# Frequency-locking ripple of a two-axis triangular scan

A Si⁺ beam is scanned over a GaAs wafer of diameter $D_w=$ 75 mm. The spot is a Gaussian of standard deviation $s=$ 4 mm along each axis, and its centre covers a square of side $W=$ 120 mm, centred on the wafer. The scan frequencies are $f_x=$ 1000 Hz and $f_y=$ 900 Hz, and the implant lasts $T=$ 10 s. How uniform is the dose?

**Premises.** The beam current is constant, the spot keeps its shape, and the beam meets the wafer at normal incidence. Dose means incident ions per area. One cycle of a triangular scan is a complete trip from one side of the square to the other and back, at constant speed.

**Convention.** With $N_i$ ions delivered in all, the reference dose is $D_0=N_i/W^2$. The relative ripple is $(D-D_0)/D_0$, and its amplitude is counted from the mean, not from peak to valley.

## Unfolding the scan

Let $F(u)$ be the distance from $u$ to the nearest even multiple of $W$. This function is a triangular wave: it is even, has period $2W$ and runs between $0$ and $W$. The spot centre is therefore at

$$x=F(u),\quad y=F(v),\qquad u=u_0+2Wf_xt,\quad v=v_0+2Wf_yt .$$

In the unfolded plane $(u,v)$ the beam moves along a straight line at constant speed. Shifting $u$ by $2Wk$ and $v$ by $2Wl$, with integers $k$ and $l$, leaves $(x,y)$ unchanged. The path thus appears in the unfolded plane as a family of parallel lines.

**Predict.** What decides the spacing of these lines: the number of cycles swept during the implant, or something else? Commit to an answer before reading on.

## An attempt that is wrong

*The argument in this section contains an error, and its conclusion is false.*

> During the implant the beam makes $M=f_xT=$ 10000 cycles in $x$ and $N=f_yT=$ 9000 cycles in $y$.
>
> 1. Along the path, $Nu-Mv$ is constant, because $u$ and $v$ grow in the ratio $M:N$.
> 2. A shift by $(2Wk,2Wl)$ changes this constant by $2W(Nk-Ml)$.
> 3. Since $k$ and $l$ are arbitrary integers, $Nk-Ml$ takes every integer value.
> 4. Neighbouring lines therefore differ by $2W$ in $Nu-Mv$, and their spacing is $2W/\sqrt{M^2+N^2}=$ 17.8 µm.
> 5. This is far finer than the spot. Lines of spacing $d$ drawn with a Gaussian spot have a ripple of amplitude $2\exp(-2\pi^2s^2/d^2)$, whose decimal logarithm is here −4.31 × 10⁵. Two high frequencies have made the dose uniform.

## The symptom

**Predict.** By this argument, what happens to the ripple when the implant time is doubled? And what does the beam really do in the second half?

Doubling $T$ doubles $M$ and $N$, halves the claimed spacing and multiplies the exponent by 4. Now follow the beam. Both frequencies are whole multiples of $f_0=$ 100 Hz:

$$f_x=10f_0,\qquad f_y=9f_0 .$$

After $T_0=1/f_0=$ 10 ms the beam has completed 10 cycles in $x$ and 9 in $y$. It is back at its starting point and moving in its starting direction. From then on it retraces the same closed path, 1000 times in the whole implant. Each repetition adds the same dose pattern, so the relative ripple after one closure equals the relative ripple after all of them.

The attempt predicts a ripple that depends on the number of repetitions. A periodic path cannot have one. That contradiction gives the error away.

## The faulty line

**Predict.** Which of the five steps fails?

It is step 3. Let $g$ be the greatest common divisor of $M$ and $N$, and write $M=gm$, $N=gn$ with $m$ and $n$ coprime. Then

$$Nk-Ml=g\,(nk-ml),$$

which is a multiple of $g$ for every choice of $k$ and $l$. The values between the multiples of $g$ are never reached, so the lines that the attempt placed there do not exist. In this scan $g=f_0T=$ 1000.

Step 3 overlooks that $M$ and $N$ can have a common factor. In this scan $M=10g$ and $N=9g$, and the factor $g$ counts repetitions and adds no lines.

## The mended derivation

### Step 1: the spacing

Write $f_x=mf_0$ and $f_y=nf_0$ with coprime $m$ and $n$, and let $T$ contain a whole number of closures $T_0=1/f_0$. Along the path

$$nu-mv=c,\qquad c=nu_0-mv_0 .$$

A shift by $(2Wk,2Wl)$ changes the constant by $2W(nk-ml)$. For coprime $m$ and $n$, Bézout's identity supplies integers with $nk-ml=1$, and hence every integer is reached. The lines are

$$nu-mv=c+2Wj,\qquad j=0,\pm1,\pm2,\dots$$

The perpendicular distance between neighbours follows on division by the length of the vector $(n,-m)$:

$$\boxed{d=\frac{2W}{\sqrt{m^2+n^2}}}$$

For $m:n=10:9$ we have $m^2+n^2=$ 181 and $d=$ 17.8 mm, which is 4.46 standard deviations of the spot.

### Step 2: the dose from one family of lines

**Predict.** The dose across the lines is a sum of equally spaced Gaussians. Which feature of a Gaussian fixes the ripple of such a sum?

A spot moving at constant speed along a straight line leaves a Gaussian cross-profile of standard deviation $s$. Let $p$ be the perpendicular coordinate measured from one line. Relative to its mean, the dose of the family is

$$\Theta(p)=d\sum_{j=-\infty}^{\infty}\frac{1}{\sqrt{2\pi}\,s}\,e^{-(p-jd)^2/(2s^2)} .$$

This function has period $d$, so it can be written as a Fourier series. In the coefficient of order $j$, the integral over one period of the sum becomes the integral of a single Gaussian over the whole axis:

$$\int_{-\infty}^{\infty}\frac{e^{-p^2/(2s^2)}}{\sqrt{2\pi}\,s}\cos\frac{2\pi jp}{d}\,dp=e^{-2\pi^2s^2j^2/d^2}.$$

The Fourier transform of the Gaussian at the wavenumber $2\pi/d$ thus fixes the first harmonic. Inserting $d$ from step 1 gives

$$\Theta(p)=1+2\sum_{j\ge1}e^{-\beta j^2}\cos\frac{2\pi jp}{d},\qquad \beta=\frac{\pi^2s^2(m^2+n^2)}{2W^2}.$$

### Step 3: folding back

A wafer point $(x,y)$ has the unfolded counterparts $(\pm x,\pm y)$, up to shifts by $2W$. Each of the four sign choices sees the same family of lines at its own phase:

$$\frac{2\pi p}{d}=\frac{\pi}{W}\,(\pm nx\mp' my-c),$$

where the two signs are independent. One closed path has length $2W\sqrt{m^2+n^2}$. Each sign choice therefore contributes the mean dose

$$\frac{N_i}{2W\sqrt{m^2+n^2}\;d}=\frac{N_i}{4W^2},$$

and the four together give $D_0$. The relative dose is the average of the four values of $\Theta$.

**Predict.** What remains of $\cos(\pm A\mp' B-\varphi)$ when it is averaged over both signs?

The terms odd in $A$ or in $B$ cancel, which leaves $\cos A\cos B\cos\varphi$. With $\varphi=\pi c/W$,

$$\frac{D}{D_0}=1+2\sum_{j\ge1}e^{-\beta j^2}\cos(j\varphi)\cos\frac{jn\pi x}{W}\cos\frac{jm\pi y}{W}.$$

No cosine exceeds 1 in magnitude. The leading harmonic, $j=1$, therefore obeys

$$\boxed{\left|\frac{\Delta D}{D_0}\right|_{j=1}\le 2\exp\!\left[-\frac{\pi^2s^2(m^2+n^2)}{2W^2}\right]}$$

The absolute frequencies and the implant time have dropped out. What remains is the pair of coprime integers and the ratio $s/W$. The bound concerns the first harmonic. The whole deviation is bounded by the full sum $2\sum_{j\ge1}e^{-\beta j^2}$.

### Step 4: the edge of the square

The folded sum also counts mirror images of the spot that are centred outside the square, where the spot centre never goes. Their contribution can be bounded. Every wafer point is at least $a=(W-D_w)/2=$ 22.5 mm away from each side. At any instant each mirror square holds one image, and the distance to it along one axis is at least $a+(i-1)W$ for the $i$-th square in that direction. The images therefore add at most

$$\epsilon=\frac{W^2}{2\pi s^2}\left[(1+2S)^2-1\right],\qquad S=\frac{e^{-a^2/(2s^2)}}{1-e^{-aW/s^2}}$$

relative to $D_0$. Here $S$ bounds the sum over $i$ by a geometric series, because $[a+(i-1)W]^2\ge a^2+2a(i-1)W$. In this scan $\epsilon=$ 7.72 × 10⁻⁵.

## The size of the error

For the 10:9 scan $\beta=$ 0.992, and the leading ripple can reach 74.1 % of the mean dose. The attempt had found a ripple whose decimal logarithm is −4.31 × 10⁵. Its line spacing was too small by the factor $g=$ 1000.

To see the ripple on the wafer, start both scans at a corner, $u_0=v_0=0$. Then $c=0$ and $\varphi=0$. Compare two points at equal distances from the wafer centre:

| Point $(x,y)$ | Values of $(\pm nx\mp' my)/W$ | $D/D_0$ |
|---|---|---|
| $(5W/9,\;W/2)$ | even integers | 1.78 |
| $(4W/9,\;W/2)$ | odd integers | 0.296 |

**Predict.** Why do even integers mean a high dose?

The lines lie where $nu-mv$ is an even multiple of $W$. At the first point all four counterparts sit on a line. The beam first crosses this point at $t=T_0/36$, when $u=20W/36=5W/9$ and $v=18W/36=W/2$. At the second point all four counterparts sit midway between lines, 8.92 mm from the nearest one. The two points are 13.3 mm apart, and their doses differ by a factor of 6.01.

## Choosing better frequencies

**Predict.** Would doubling both frequencies help?

It would not. The ratio stays 10:9, so $m$, $n$ and $\beta$ stay the same. The beam draws the same closed path twice as often.

To keep the leading ripple below a tolerance $\delta$ for every starting phase, require $2e^{-\beta}\le\delta$. Solving for the integers gives

$$m^2+n^2\ge\frac{2W^2}{\pi^2s^2}\ln\frac{2}{\delta}.$$

For $\delta=$ 1 % the right-hand side is 966. The 10:9 scan reaches 181 and fails.

Now keep $f_x$ and change $f_y$ to 960 Hz. The common frequency becomes 40 Hz and the coprime ratio becomes 25:24, so that $m^2+n^2=$ 1201. The implant contains 400 whole closures. The line spacing falls to 6.93 mm and the bound on the leading ripple to 0.276 %. Adding the higher harmonics and the edge term $\epsilon$ gives a bound of 0.284 % on the deviation anywhere on the wafer, which meets the tolerance.

The plot below shows the smallest $m^2+n^2$ that keeps the bound on the leading ripple within $\delta$, against the spot size $s$, for three tolerances and a square of fixed side $W=$ 120 mm. A scan meets a tolerance where its horizontal line lies on or above the corresponding curve. For $\delta=$ 1 % the 25:24 scan needs a spot of at least $s=$ 3.59 mm, whereas the 10:9 scan needs 9.24 mm.

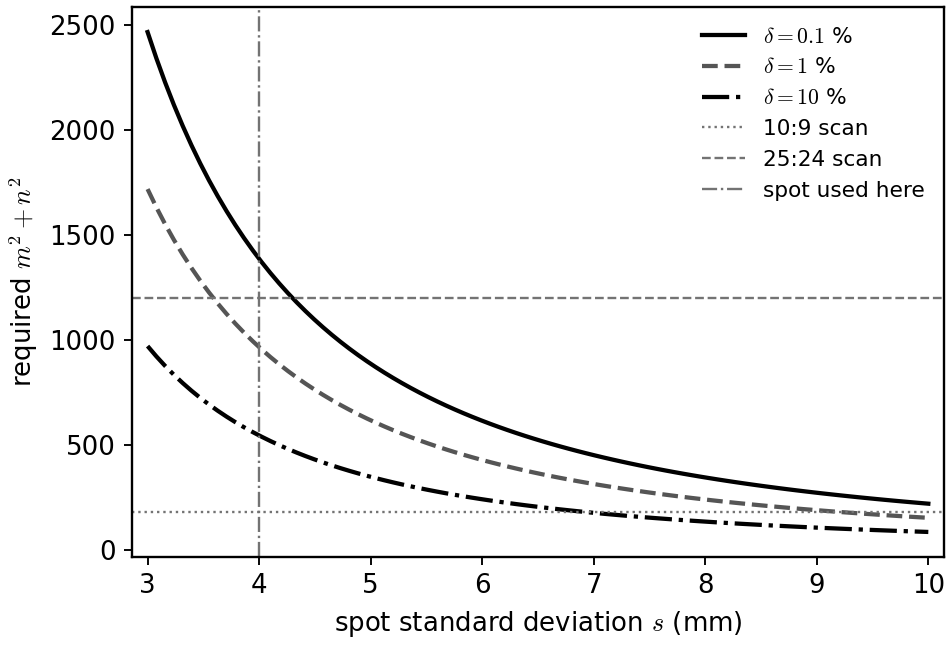

## Check yourself

**1. The scans run at one quarter of the improved frequencies, with the same ratio. What is the leading ripple after a whole number of closures?**
The bound is again 0.276 %. Lower frequencies lengthen the closure time $T_0$ but leave the lines where they are.

**2. In the 10:9 scan the starting phase is set so that $c=W/2$. What happens to the leading harmonic?**
Here $\varphi=\pi/2$ and $\cos\varphi=0$, so the first harmonic vanishes. The second has $\cos2\varphi=-1$ and the amplitude $2e^{-4\beta}$, which is 3.78 % of $D_0$. In the folded square, the lines $nx-my=c+2Wj$ and their mirror partners $nx-my=-c+2Wj$ now interleave at half the spacing $d$.

**3. A scan makes 600 cycles in $x$ and 400 in $y$. Which integers enter the ripple?**
The greatest common divisor is 200, which leaves $m:n=3:2$. The path closes after 3 cycles in $x$ and 2 in $y$, and the ripple follows from $m^2+n^2=13$.